\section*{Burst length in anomalous telegraph noise}

\subsection*{1. Model and conventions}

One oxide defect in a scaled silicon transistor is tracked at fixed bias and temperature. Three of its states matter:
\begin{itemize}
\item state $2$: charged;
\item state $1'$: neutral and metastable;
\item state $1$: neutral, outside the burst.
\end{itemize}

Write $k_{ij}$ for the rate from $i$ to $j$, and abbreviate
\begin{equation}
a=k_{21'},\qquad b=k_{1'2},\qquad c=k_{1'1}.
\end{equation}

Premises:
\begin{itemize}
\item The rates are positive constants and the jumps are memoryless.
\item From $2$ the defect can go to $1'$ and nowhere else.
\item From $1'$ it can return to $2$ or exit to $1$.
\item A burst starts at entry into $2$ and ends at the first jump $1'\to1$. A later capture starts a new burst.
\end{itemize}

A \emph{pulse} is one stay in $2$. $N$ is the mean number of pulses per burst, and $T$ is the mean time from the start of the burst to its end.

Setting: $b=c$. The model values are assumed: $a=200\,\mathrm{s^{-1}}$ and $b=c=50\,\mathrm{s^{-1}}$. The threshold voltage is shifted by an assumed magnitude $\eta=6\,\mathrm{mV}$ while the defect is in $2$, and by zero while it is in $1'$ or $1$.

\subsection*{2. Wrong attempt}

\textbf{The result of this section is wrong. One of its lines is faulty.}

\emph{Line A.} State $2$ is left at rate $a$, so a pulse lasts $1/a$ on average.

\emph{Line B.} A visit to $1'$ ends in exit with probability $c/(b+c)$. The mean number of visits up to and including the exit is the inverse of this probability:
\begin{equation}
N=\frac{b+c}{c}=1+\frac{b}{c}.
\label{eq:N}
\end{equation}

\emph{Line C.} The defect goes from $1'$ back to $2$ at rate $b$, so a neutral dwell lasts on average
\begin{equation}
\tau_{\text{wrong}}=\frac1b .
\label{eq:slip}
\end{equation}

\emph{Line D.} Each pulse is followed by one neutral dwell, so a burst holds $N$ of each:
\begin{equation}
T_{\text{wrong}}=N\left(\frac1a+\frac1b\right).
\label{eq:Twrong}
\end{equation}

With $b=c$ this gives $N=2$ and $T_{\text{wrong}}=50\,\mathrm{ms}$. This is the wrong answer.

\subsection*{3. The symptom}

Count the exits. Start the defect in $2$ at $t=0$ and stop the process on arrival in $1$. Let $P_i(t)$ be the probability of state $i$. State $1$ is fed from $1'$ alone:
\begin{equation}
\frac{dP_1}{dt}=c\,P_{1'}(t).
\end{equation}

Every neutral visit has the same nonzero exit probability, so the probability of never exiting is zero and $P_1(\infty)=1$. With $P_1(0)=0$, integration over all times gives
\begin{equation}
1=c\int_0^\infty P_{1'}(t)\,dt=c\,\Theta ,
\label{eq:count}
\end{equation}
where $\Theta$ is the mean total time spent in $1'$ during a burst. Hence $\Theta=1/c$, whatever the value of $b$.

The wrong attempt has $\Theta_{\text{wrong}}=N/b$, so that
\begin{equation}
c\,\Theta_{\text{wrong}}=\frac{cN}{b}=1+\frac{c}{b}.
\end{equation}

For $b=c$ this equals 2: two exits from a burst that ends at its first exit.

A limit shows the same fault. Let $b\to0$ at fixed $a$ and $c$. The defect then makes one pulse, waits in $1'$ and exits, which takes $1/a+1/c$ on average. Equation \eqref{eq:Twrong} diverges as $1/b$ instead.

\subsection*{4. The faulty line}

The symptom concerns the time in $1'$, which is built from $N$ and the neutral dwell. Line B uses the branching probability correctly. The fault is Line C, equation \eqref{eq:slip}.

The time $1/b$ is the mean wait for a return when the exit is closed. Here the exit is open and competes: it ends some dwells before a return can occur. Let $S(t)$ be the probability that a dwell begun at $t=0$ still lasts at $t$. Both channels deplete it:
\begin{equation}
\frac{dS}{dt}=-(b+c)S,\qquad S(t)=e^{-(b+c)t}.
\end{equation}

The mean dwell is the integral of $S$:
\begin{equation}
\tau=\int_0^\infty e^{-(b+c)t}\,dt=\frac{1}{b+c}.
\label{eq:tau}
\end{equation}

One defence of Line C remains: perhaps the dwells that do end in a return last $1/b$. They do not. The probability density for a return at time $t$ is $b\,e^{-(b+c)t}$, and its integral is $b/(b+c)$. Division by this integral gives the density among returning dwells,
\begin{equation}
p(t\,|\,\text{return})=(b+c)\,e^{-(b+c)t},
\label{eq:cond}
\end{equation}
whose mean is again $1/(b+c)$. The same steps with $c$ as prefactor give the same density for exiting dwells. The ratio $b/c$ fixes where a dwell ends; the sum $b+c$ fixes when.

\subsection*{5. Mended derivation}

\emph{Pulse number.} Let $q=b/(b+c)$ be the return probability. A burst has exactly $n$ pulses if $n-1$ returns are followed by one exit:
\begin{equation}
\Pr(n)=q^{\,n-1}(1-q),\qquad n=1,2,\dots
\end{equation}
The mean of this geometric distribution is
\begin{equation}
N=\sum_{n=1}^\infty n\,q^{\,n-1}(1-q)=\frac1{1-q}=1+\frac bc ,
\end{equation}
which confirms \eqref{eq:N}.

\emph{Burst time.} Call one pulse plus the neutral dwell after it a cycle. Cycle $m$ takes place with probability $q^{\,m-1}$. Given that it takes place, its mean duration is $1/a+1/(b+c)$, because the process has no memory of earlier cycles. Summation over $m$ gives
\begin{equation}
T=\sum_{m=1}^{\infty}q^{\,m-1}\left(\frac1a+\frac1{b+c}\right)
=N\left(\frac1a+\frac1{b+c}\right).
\label{eq:T}
\end{equation}

In the original notation,
\begin{equation}
\boxed{\;T=\left(1+\frac{k_{1'2}}{k_{1'1}}\right)\left[\frac1{k_{21'}}+\frac1{k_{1'2}+k_{1'1}}\right]\;}
\end{equation}

Since $N/(b+c)=1/c$, an equivalent form is
\begin{equation}
T=\frac Na+\frac1c .
\label{eq:split}
\end{equation}
The first term is the charged time, the second the neutral time.

\emph{Second route.} Let $T_2$ and $T_{1'}$ be the mean times to exit from $2$ and from $1'$. Conditioning on the next jump gives
\begin{equation}
T_2=\frac1a+T_{1'},\qquad
T_{1'}=\frac1{b+c}+\frac{b}{b+c}\,T_2 .
\end{equation}
Elimination of $T_{1'}$ leaves
\begin{equation}
\frac{c}{b+c}\,T_2=\frac1a+\frac1{b+c},
\end{equation}
so $T_2=T$ as in \eqref{eq:T}.

\emph{Symptom retested.} The neutral time in \eqref{eq:split} is $1/c$, so \eqref{eq:count} holds with one exit per burst. For $b\to0$, $N\to1$ and $T\to1/a+1/c$, as required.

\subsection*{6. Size of the error}

Subtract \eqref{eq:T} from \eqref{eq:Twrong}:
\begin{equation}
T_{\text{wrong}}-T=N\left(\frac1b-\frac1{b+c}\right)
=\frac{b+c}{c}\,\frac{c}{b(b+c)}=\frac1b .
\label{eq:err}
\end{equation}
The slip adds $1/b$ to the mean burst, independently of $a$ and $c$. For $b=c$ the correct time is $T=2/a+1/b$, and the relative error is
\begin{equation}
\frac{T_{\text{wrong}}-T}{T}=\frac{a}{a+2b}.
\end{equation}
The neutral time is doubled. The whole burst is lengthened by a smaller factor, since its charged part is unaffected.

The gap between the two curves widens as $b$ falls. They show $T$ and $T_{\text{wrong}}$ against the return rate $b$, with $a=200\,\mathrm{s^{-1}}$ and $c=50\,\mathrm{s^{-1}}$ held fixed, so $b=c$ holds at one point only. Towards small $b$ the correct time approaches the marked limit $1/a+1/c$, while the wrong one climbs away from it.

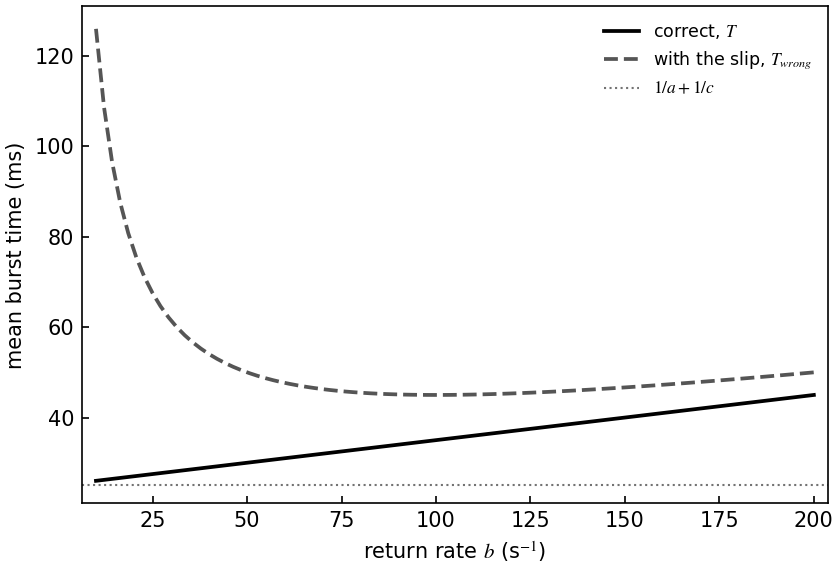

The slip also changes the mean threshold shift during bursts. Over many independent bursts, the fraction of burst time spent charged tends to the ratio of the means,
\begin{equation}
f=\frac{N/a}{T},
\end{equation}
and the mean shift is $\eta f$. Replacing $T$ by $T_{\text{wrong}}$ lowers both.

For the assumed rates and step height:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Correct & With the slip\\
\hline
Mean neutral dwell (ms) & 10 & 20\\
Neutral time per burst (ms) & 20 & 40\\
Mean burst time (ms) & 30 & 50\\
Exits per burst & 1 & 2\\
Charged fraction $f$ & 0.333 & 0.200\\
Mean shift $\eta f$ (mV) & 2 & 1.20\\
\hline
\end{tabular}
\end{center}

The burst time is too long by 20 ms, or 66.7\,\%. The mean shift is too small by 40\,\%. These are results of the model with its assumed parameters.

\subsection*{7. Reading rates from a trace}

States $1'$ and $1$ give the same threshold voltage, so the final jump $1'\to1$ leaves no step in the trace. The visible burst runs from the first capture to the last emission and lacks the final neutral dwell:
\begin{equation}
T_{\text{vis}}=T-\frac1{b+c}=\frac Na+\frac{N-1}{b+c}.
\end{equation}
In the setting, $T_{\text{vis}}=20\,\mathrm{ms}$.

Suppose the bursts in a trace have been identified. Let $g$ be the mean gap between successive pulses of the same burst. These gaps are returning dwells, so \eqref{eq:cond} gives $g=1/(b+c)$. Together with $N=(b+c)/c$ this yields
\begin{equation}
c=\frac1{Ng},\qquad b=\frac{N-1}{Ng}.
\label{eq:inverse}
\end{equation}
The slip would set $b=1/g$, which is in fact $b+c$. In the setting it reports 100 $\mathrm{s^{-1}}$ in place of 50 $\mathrm{s^{-1}}$.

\subsection*{8. Problems}

\textbf{1.} The exit rate is lowered to $c=b/4$, with $a$ and $b$ as assumed above. Find $N$, $T$ and the error of the slip.

\emph{Answer.} $N=1+4=5$. Equation \eqref{eq:split} gives $T=5/a+4/b=105\,\mathrm{ms}$. The slip gives $5/a+5/b=125\,\mathrm{ms}$. The absolute error is still $1/b$; the relative error falls to 19.0\,\%.

\textbf{2.} A made-up trace has a mean gap within bursts of 4 ms and a mean of 5 pulses per burst. Find $b$ and $c$.

\emph{Answer.} Equation \eqref{eq:inverse} gives $c=50\,\mathrm{s^{-1}}$ and $b=200\,\mathrm{s^{-1}}$. The slip would give $b=250\,\mathrm{s^{-1}}$.

\textbf{3.} What fraction of bursts consists of a single pulse when $b=c$?

\emph{Answer.} $\Pr(1)=1-q=c/(b+c)=1/2$.